**Examiner:** One electron lives on a square sheet whose opposite edges are joined. Three quanta of magnetic flux pierce the surface. Where can the electron sit?

**Student:** In its lowest level it has three orbitals, each a blurred strip centred at a height $Y$. With no potential, their energies are equal.

**Examiner:** The rule for matching the electron's wave across a joined edge sets those heights. Change the rule gradually, and all three strips slide together along $y$. Now add two weak potential waves along $y$: one, of strength $U$, has a single period in the sheet's side $L_2$, the other has two. To first order, the electron's energy is the potential averaged over its strip. Slide it across.

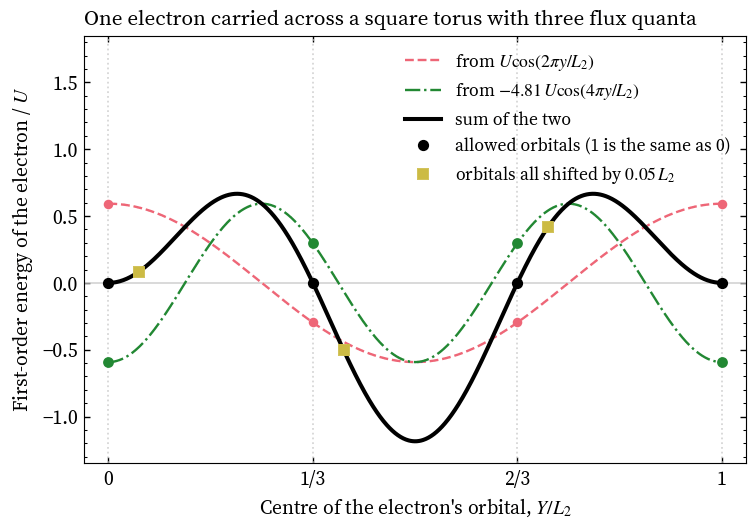

**Student:** At each black dot, where the orbitals sat originally, the energy is unchanged. So the electron doesn't feel the potential, wherever we slide it.

**Examiner:** Follow the black line from the second dot to the third.

**Student:** It plunges! Halfway, both coloured curves are at their lowest, so they add. I was wrong: the waves cancel only at the original three stops, and sliding the strip takes the electron off them.

**Examiner:** Why at all three?

**Student:** At $0$, $1/3$ and $2/3$, both cosines take the values $1$, $-\tfrac12$, $-\tfrac12$. Three stops can't tell one period from two. Give the waves opposite signs and matched strengths, and they cancel.

**Examiner:** Matched? The second wave is 4.81 times stronger.

**Student:** But the coloured curves swing equally, by about $0.6\,U$. The strip's width blurs the shorter wave more: only $0.6/4.81\approx0.12$ of it survives, against $0.6$ of the longer one.

**Examiner:** Halt the slide when all three orbitals are $0.05\,L_2$ past the black dots. What happens to our electron?

**Student:** Now its energy depends on which yellow square it occupies. Lowest to highest is about $0.9\,U$.

**Examiner:** Add the heights of the three squares.

**Student:** Zero, as well as I can read them. Is that luck?

**Examiner:** You tell me.

**Student:** No. Three equally spaced points average either wave to zero, wherever they start. The shift can split the three levels, but it can't move their mean.